Dear colleague,

Stripes of film force on a wide wafer change the curvature across the stripes and leave the curvature along them unchanged. If you put the local mean curvature into Stoney's formula, it returns the average film force in full, but it returns the ripple multiplied by (1 + ν_s)/2, where ν_s is the Poisson ratio of the substrate. I derive this for your nitride stripes on glass from a model with two amplitudes, put numbers into it, and compare it with the solution of the plate equation, first for the same geometry and then for any periodic pattern.

I take the glass to be a homogeneous, isotropic, linearly elastic plate of thickness h_s and Young's modulus E_s. Its Poisson ratio, written ν from here on, lies between 0 and 1/2. The mid-plane is z = 0, and the film is bonded to the face z = h_s/2. The film force N is the film stress times the film thickness, with tension positive and the substrate held undeformed. It comes from an isotropic mismatch strain, so at each point it is the same in all directions of the plane. The stripes run along y, and the force varies across them as

N(x) = N₀ + N₁ cos(qx), with q = 2π/λ,   (1)

where λ is the period.

I use three further premises. First, the film is thin and its in-plane stiffness is small against that of the glass, so I treat N as unchanged when the glass deforms. Second, q h_s ≪ 1 and the lateral dimensions are large against h_s, and I describe the glass as a Kirchhoff plate: normals stay straight and normal, and each layer is in plane stress. Third, the deflection is small, so the strains are taken as linear in the displacements. Neither gravity nor a support loads the plate.

The deflection w(x, y) is positive towards the film side. The curvatures are k_x = ∂²w/∂x² and k_y = ∂²w/∂y², and the twist is k_xy = ∂²w/∂x∂y. A positive curvature makes the film side concave. By mean curvature I mean k_m = (k_x + k_y)/2 at one point; an average over position is written ⟨ ⟩.

Bending adds −z k_x, −z k_y and −z k_xy to the mid-plane values of the strains ε_xx, ε_yy and ε_xy. The energy of the glass per unit volume is

E_s [ε_xx² + ε_yy² + 2ν ε_xx ε_yy + 2(1 − ν) ε_xy²] / [2(1 − ν²)].

When this is integrated through the thickness, the products of mid-plane strain and curvature drop out, because they are odd in z. The film adds N(ε_xx + ε_yy) per unit area, evaluated at z = h_s/2. The energy therefore separates into a stretching part, which does not contain w, and a bending part, which per unit area is

u = (D/2)[k_x² + k_y² + 2ν k_x k_y + 2(1 − ν) k_xy²] − m(k_x + k_y),   (2)

with the plate stiffness D = E_s h_s³/[12(1 − ν²)] and the film moment per unit length m = N h_s/2.

For a uniform force N₀, expression (2) is smallest when the twist vanishes and both curvatures equal a value k₀ with D(1 + ν)k₀ = N₀h_s/2. This is Stoney's formula,

k₀ = 6(1 − ν)N₀/(E_s h_s²).   (3)

Using it locally means converting the mean curvature at each point into an apparent force

N_S = E_s h_s² k_m/[6(1 − ν)].   (4)

I call R the amplitude of the ripple in N_S divided by the true amplitude N₁. The problem is linear, so the responses to N₀ and to the ripple add. Until I come to the numbers, w and the curvatures refer to the ripple part, driven by the moment m₁ cos(qx) with m₁ = N₁h_s/2.

Now the model. Let the plate be a strip that is unbounded along x and has free edges at y = ±b. A trial shape that depends on x alone would set k_y to zero by assumption. To let the plate choose its two curvatures separately we need two amplitudes, a and c, and I take

w = [−a/q² + (c/2)(y² − b²/3)] cos(qx).   (5)

The first term is a corrugation that is straight along the stripes. The second bends each stripe along its own length, with a sign that alternates from crest to trough of the force. The constant b²/3 makes the second term average to zero over the width. Differentiation gives

k_x = [a − (q²c/2)(y² − b²/3)] cos(qx),
k_y = c cos(qx),
k_xy = −q c y sin(qx).   (6)

Thus a is the amplitude of k_x averaged over the width, and c is the amplitude of k_y. Because all three quantities in (6) come from one continuous surface, a ripple in k_y brings with it a twist that grows as y and an extra k_x that grows as y². Neighbouring stripes that curl in opposite senses move apart towards their ends, and the glass between them has to deform to keep them joined.

Average (2) over one period and over the width. The squares of the sine and the cosine average to 1/2, y² averages to b²/3, and (y² − b²/3)² averages to 4b⁴/45. With the dimensionless half-width β = qb, the four terms are

⟨k_x²⟩ = (a² + β⁴c²/45)/2,
⟨k_y²⟩ = c²/2,
⟨k_x k_y⟩ = ac/2,
⟨k_xy²⟩ = β²c²/6.

The average energy is then

⟨u⟩ = (D/4)[a² + 2νac + (1 + g)c²] − (m₁/2)(a + c),   (7)

g = 2(1 − ν)β²/3 + β⁴/45.   (8)

The width enters through the single number g. Its first term is the cost of the twist and its second is the cost of the extra k_x. Both stiffen the amplitude c and leave a alone, while the film drives a and c equally.

Setting the derivatives of (7) with respect to a and c to zero gives two linear equations,

a + νc = K,
νa + (1 + g)c = K,   (9)

where

K = m₁/D = 6(1 − ν²)N₁/(E_s h_s²).   (10)

The determinant 1 − ν² + g is positive, so the stationary point is the minimum. It lies at

a = K(1 − ν + g)/(1 − ν² + g),
c = K(1 − ν)/(1 − ν² + g).   (11)

The mean curvature, averaged over the width, has the amplitude (a + c)/2. By (3) and (10), Stoney's formula assigns the curvature K/(1 + ν) to a force N₁. The ratio of the two is the recovered fraction in the two-amplitude model,

R₂ = [(1 + ν)/2] (a + c)/K = (1 + ν)/2 + (1 − ν)(1 − ν²)/[2(1 − ν² + g)].   (12)

For a narrow strip, β → 0, the number g vanishes. Then a = c = K/(1 + ν) and R₂ = 1: each piece of the strip takes the spherical shape that belongs to its own film force, and local Stoney is correct.

For a wide plate, β → ∞, the amplitude c falls as 45(1 − ν)K/β⁴ and a tends to K. The twist in (6) is at most βc and the extra k_x is at most β²c/3, so both vanish with c. What remains is the result I announced:

k_x = [6(1 − ν²)N₁/(E_s h_s²)] cos(qx), k_y = 0, R = (1 + ν)/2.   (13)

The factor has two parts, which you can read from the first of equations (9). With c held at zero, the Poisson term νc no longer takes up any of the film moment, so k_x is 1 + ν times the Stoney value. Averaging this k_x with a vanishing k_y then halves it. It follows that a single line scan across the stripes, with k_x put in place of k_m in (4), overestimates the ripple by the factor 1 + ν, and that a scan along the stripes shows no ripple in the curvature at all.

Between the two limits R₂ falls steadily as the strip widens. It is halfway down when g = 1 − ν², which by (8) is a quadratic equation for β² with the positive root

β² = √[225(1 − ν)² + 45(1 − ν²)] − 15(1 − ν).   (14)

For the numbers I use a model glass with assumed constants E_s = 70 GPa and ν = 0.2. The model nitride has an assumed uniform tensile stress of 200 MPa and an assumed biaxial modulus of 300 GPa. The values that follow belong to this model system. Let the glass be 0.3 mm thick and 100 mm wide. Let the film thickness vary sinusoidally about 100 nm with an amplitude of 50 nm and a period of 10 mm. Then N₀ = 20 N/m, N₁ = 10 N/m and β = 31.4.

The quantities that the premises take as small have these values: q h_s is 0.188; the biaxial modulus times the thickness of the film at its thickest, divided by E_s h_s/(1 − ν), is 0.0017; and the sag k₀b²/2 across the width is 0.063 of the glass thickness.

The average force gives both curvatures the uniform value k₀ = 0.0152 m⁻¹. The ripple scale (10) is K = 0.00914 m⁻¹, whereas Stoney's formula would predict a ripple of 0.00762 m⁻¹ in each curvature. Equation (8) gives g = 2.22 × 10⁴, so that a/K = 0.999993, c/K = 3.6 × 10⁻⁵ and R₂ = 0.60002, against the limit (1 + ν)/2 = 0.60000. In addition to the bowl, the glass itself has a corrugation of amplitude K/q² = 23.2 nm, with its valleys, seen from the film side, under the thickest nitride. From the true ripple of 10 N/m, local Stoney would report 6 N/m with the mean curvature and 12 N/m with k_x alone. The halfway point (14) lies at β = 1.30, which for this period is a strip 4.13 mm wide.

To compare the model with the general theory, I now allow w to be any function. Define the bending and twisting moments

M_x = D(k_x + νk_y) − m,
M_y = D(k_y + νk_x) − m,
M_xy = D(1 − ν)k_xy.

The integral of (2) is stationary when ∂²M_x/∂x² + 2∂²M_xy/∂x∂y + ∂²M_y/∂y² = 0, that is, when

D∇⁴w = ∇²m,   (15)

and when Kirchhoff's two conditions hold on the free edges: M_y = 0 and ∂M_y/∂y + 2∂M_xy/∂x = 0.

Put w = (K/q²) f(η) cos(qx) with η = qy, so that k_x = −K f cos(qx) and k_y = K f″ cos(qx), where a prime is a derivative with respect to η. Equation (15) becomes f″″ − 2f″ + f = −1. The edge conditions become f″ − νf = 1 and f‴ − (2 − ν)f′ = 0 at η = ±β. The solution that is even in y has the form

f = −1 + A cosh η + B η sinh η.   (16)

The term −1 is the wide limit (13) of the model. It satisfies the plate equation and the second edge condition by itself, but it leaves a moment M_y = −(1 − ν)m₁ cos(qx), which is the moment that keeps the stripes from curling. The two hyperbolic terms cancel this moment at the free edges. Inserting (16) into the edge conditions gives

(1 − ν)A cosh β + B[2 cosh β + (1 − ν)β sinh β] = 1 − ν,
(1 − ν)A sinh β = B[(1 + ν) sinh β − (1 − ν)β cosh β],

and therefore

A = [(1 + ν) sinh β − (1 − ν)β cosh β]/P,
B = (1 − ν)(sinh β)/P,
P = (3 + ν) sinh β cosh β − (1 − ν)β.   (17)

The sum of the curvatures is K(f″ − f) cos(qx), and f″ − f = 1 + 2B cosh η. The recovered fraction now depends on y. Its local value and its average over the width are

R(y) = [(1 + ν)/2] [1 + 2B cosh(qy)],
R_av = [(1 + ν)/2] [1 + 2B (sinh β)/β].   (18)

The table sets the model, in the columns a/K, c/K and R₂, beside the full strip solution, in the columns R_av and R(0), for ν = 0.2. The last row is our example.

β       a/K     c/K     R₂      R_av    R(0)
0.50    0.854   0.731   0.951   0.952   0.938
1.00    0.894   0.528   0.853   0.865   0.826
2.00    0.954   0.232   0.711   0.750   0.683
4.00    0.989   0.053   0.625   0.675   0.611
8.00    0.999   0.006   0.603   0.638   0.600
31.4    1.000   0   0.600   0.610   0.600

In every row R₂ lies below R_av, and the energy shows why. At the minimum of a quadratic energy with a linear load term, the energy equals half the load term. Here this gives ⟨u⟩ = −m₁K R/[2(1 + ν)], with R = R₂ for the model and R = R_av for the full solution. The full solution minimises over a set of shapes that includes (5), so its energy cannot be higher, and R₂ is a lower bound on R_av at every width.

The two agree at both ends of the range. For small β, expansion of (12) and (18) gives the same leading terms, 1 − (1 − ν)β²/[3(1 + ν)]. For large β both tend to (1 + ν)/2, though at different rates: the excess of R₂ falls as 1/β⁴, and that of R_av as (1 − ν²)/[(3 + ν)β]. The slower decay comes from the edges. At a fixed distance d = b − |y| from an edge, the limit β → ∞ of (16) to (18) is

R = (1 + ν)/2 + [(1 − ν²)/(3 + ν)] exp(−qd),
k_y = K cos(qx) [3 − ν − (1 − ν)qd] exp(−qd)/(3 + ν).   (19)

The ripple in k_y thus survives in a border with the decay length 1/q = λ/(2π), which the single parabola in (5) cannot represent. In our example that length is 1.59 mm. At the edge itself R = 0.900. One period inside, R is 0.6006 and the amplitude of k_y is −0.0013 times K. On the centre line that amplitude is −3.2 × 10⁻¹³ times K. The range in which (13) holds is therefore q h_s ≪ 1 together with qd ≫ 1: the period must be long against the thickness, and the point you examine must be many decay lengths from a free edge.

How wide can the strip be before local Stoney loses part of the ripple? The plot shows, against β and for ν = 0.2, the model's R₂ together with three results of the full solution (18): the average R_av, the value R(0) on the centre line and the value R(b) at a free edge. All four start near 1 and fall once β is of order one; R₂, R_av and R(0) then approach (1 + ν)/2 = 0.6, the average most slowly, while the edge value levels off at 0.9.

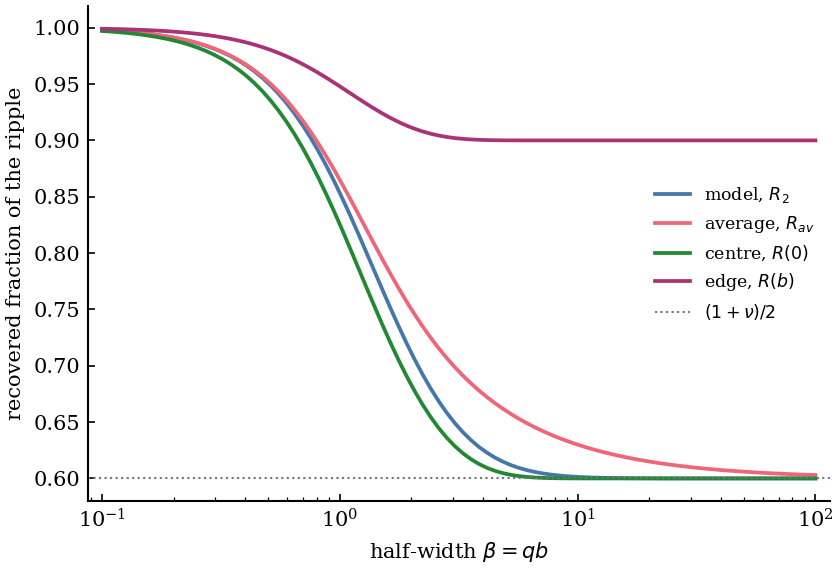

The same factor holds for any periodic pattern on an unbounded plate. Write N = N₀ + δN(x, y), where δN is periodic with zero average and each of its wave numbers is small against 1/h_s. Write w as a quadratic polynomial plus a periodic function, and let the curvatures again include both parts. The periodic curvatures average to zero, so the two parts separate in the average of (2), and the polynomial takes the Stoney curvature k₀. By (15), the function D∇²w − m is harmonic. It is also periodic, hence bounded, and by Liouville's theorem it is a constant. Subtracting its average leaves D(k_x + k_y − 2k₀) = δN h_s/2, or

k_m = k₀ + 3(1 − ν²)δN/(E_s h_s²),
N_S = N₀ + [(1 + ν)/2] δN.   (20)

For δN = N₁ cos(qx) this is the wide limit of the two-amplitude model, with the same coefficient. No wave number appears in (20). Local Stoney therefore keeps the shape of the pattern and reduces its contrast, and a longer period does not restore the contrast as long as the plate remains wide against it.

Two false readings follow. If you divide N_S by the local film thickness in our example, many decay lengths from the free edges, you obtain 173 MPa at the crests and 280 MPa in the troughs, although the stress is 200 MPa everywhere; the nitride would seem to have a stress that depends on its thickness. And wherever the film thins to nothing, δN = −N₀, so that (20) reports the force (1 − ν)N₀/2 on bare glass. With our average force that is 8 N/m. For stripes the bare glass is a saddle, with k_y = k₀ and k_x = k₀ − (1 + ν)k₀ = −νk₀.

Both errors are removed by inverting (20). Form the map N_S from (4), average it over whole periods to obtain N₀ = ⟨N_S⟩, and rescale the departure from that average:

N = ⟨N_S⟩ + [2/(1 + ν)] (N_S − ⟨N_S⟩).   (21)

In our example, many decay lengths from the free edges, the map N_S runs from 14 to 26 N/m about an average of 20 N/m. The factor 2/(1 + ν) is 1.67, and (21) turns these extremes into 10 and 30 N/m, which are the forces that the film carries in the troughs and at the crests.

With best regards